# Inferring a Morse bond from its centroid widths

One O–H stretch of a model water molecule in a process gas has the potential $V(r)=D(1-e^{-\alpha r})^2$, with displacement $r$ and an assumed reduced mass $m$ = 0.95 amu. At $T$ = 300 K, a Feynman–Kleinert calculation yields the root-mean-square spread $a$ of imaginary-time paths about their mean position, the centroid $q$.

The largest width is $a_*$ = 0.233 ± 0.005 Å, at $q_*$ = 0.81 ± 0.01 Å. These data are made for the exercise, with independent standard errors. Find $D$ and $\alpha$, assuming $\alpha a_*<1$.

## The bound

Let $\beta=1/k_BT$, and let $F_c(q)$ be the free energy of closed paths with centroid $q$, taken as zero for a free particle. The trial potential $K(r-q)^2/2$ makes the Fourier modes, of frequencies $\omega_n=2\pi n/\beta\hbar$, Gaussian:

$$a^2=\frac2\beta\sum_{n=1}^\infty\frac1{m\omega_n^2+K}=\frac{(x/2)\coth(x/2)-1}{\beta K},\qquad x=\beta\hbar\sqrt{K/m}.$$

Jensen's inequality gives

$$F_c\le W=\frac1\beta\ln\frac{\sinh(x/2)}{x/2}-\frac{Ka^2}2+\tilde V,$$

where $\tilde V$ is $V$ averaged over a Gaussian of mean $q$ and variance $a^2$.

**Predict: which $K$ gives the best bound?**

The first term has $K$-derivative $a^2/2$, and $\partial\tilde V/\partial a^2=\tilde V''/2$, with primes denoting $q$-derivatives. Hence $dW/dK=\tfrac12(\tilde V''-K)\,da^2/dK$. The sum shows that $da^2/dK<0$, so the optimum satisfies $K=\tilde V''$.

## Negative curvature

A linear term added to $V$ leaves $\tilde V''$ and the widths unchanged, so the concave Morse flank obeys the same equations as a barrier top.

**Predict: what happens for $K<0$?**

With $x=iy$, coth becomes cot:

$$a^2=\frac{\beta\hbar^2}{m}\frac{h}{y^2},\qquad h=1-\frac y2\cot\frac y2.$$

The first mode is normalisable if $m\omega_1^2+K>0$, which requires $y<2\pi$. Across $0<y<2\pi$, $a$ rises monotonically from $\sqrt{\beta\hbar^2/12m}$ = 0.119 Å to infinity. Our $a_*$ exceeds that value and therefore fixes one root: $y$ = 5.69, or $K$ = −4.92 eV/Å².

## The inversion

With $s=\alpha^2a^2$ and $u=e^{-\alpha q+s/2}$, Gaussian averaging gives

$$\tilde V=D(1-2u+u^2e^s),\qquad \tilde V''=2D\alpha^2(2u^2e^s-u)\ge-\tfrac14D\alpha^2e^{-s}.$$

**Predict: where is the width largest?**

As $a$ grows, $K$ falls while this lower limit rises. The largest width therefore occurs at equality, $u=e^{-s}/4$:

$$\alpha q_*=\ln4+\tfrac32\alpha^2a_*^2,\qquad D=\frac{4|K|e^s}{\alpha^2}.$$

The quadratic's larger root has $\alpha a_*$ = 1.81 and violates our premise. The smaller is

$$\alpha=\frac{q_*-\sqrt{q_*^2-6a_*^2\ln4}}{3a_*^2}.$$

Thus $\alpha$ = 2.20 Å⁻¹, $s$ = 0.262 and $D$ = 5.30 eV. For this fitted model, the bound is $F_c(q_*)-V(q_*)\le$ −72 meV.

A single peak, of height $a_*$ = 0.233 Å at $q_*$ = 0.81 Å, stands out when the width $a$ is plotted along the concave flank, solving $K=\tilde V''$ at each $q$ with the fitted $D$ and $\alpha$ at $T$ = 300 K. On either side $|K|$ decreases and the width falls toward the free-particle value of 0.119 Å, steeply toward the well and more slowly toward dissociation.

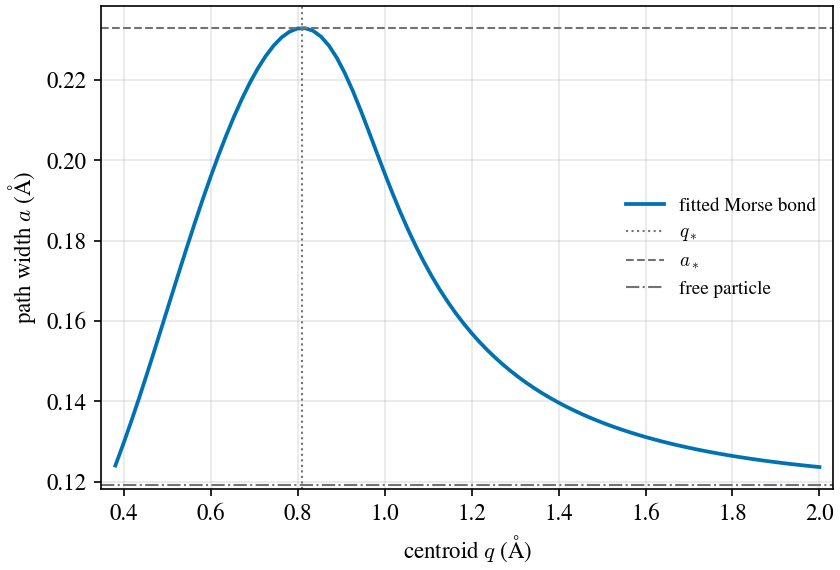

## Carrying the errors

**Predict: which datum limits the precision of $D$?**

Hold $m$ and $T$ fixed and work to first order. Since $y\,dh/dy=h^2-h+y^2/4$,

$$\eta\equiv\frac{d\ln a^2}{d\ln|K|}=\frac12\left(h-3+\frac{y^2}{4h}\right),$$

here 4.06. Differentiating the two inversion equations gives

$$\delta\ln\alpha=\frac{3s\,\delta\ln a_*-\alpha q_*\,\delta\ln q_*}{\alpha q_*-3s},$$

$$\delta\ln D=\left(\frac2\eta+2s\right)\delta\ln a_*-2(1-s)\,\delta\ln\alpha.$$

Substitute the first into the second, and add the independent contributions in quadrature:

| Parameter | Coefficient of $\delta\ln a_*$ | Coefficient of $\delta\ln q_*$ | Relative error |
|---|---|---|---|
| $\alpha$ | 0.79 | -1.79 | 2.8% |
| $D$ | -0.15 | 2.64 | 3.3% |

The width's direct effect on $D$ partly cancels its effect through $\alpha$, so the position dominates the error in $D$. The model's parameters are $\alpha$ = 2.20 ± 0.06 Å⁻¹ and $D$ = 5.30 ± 0.17 eV.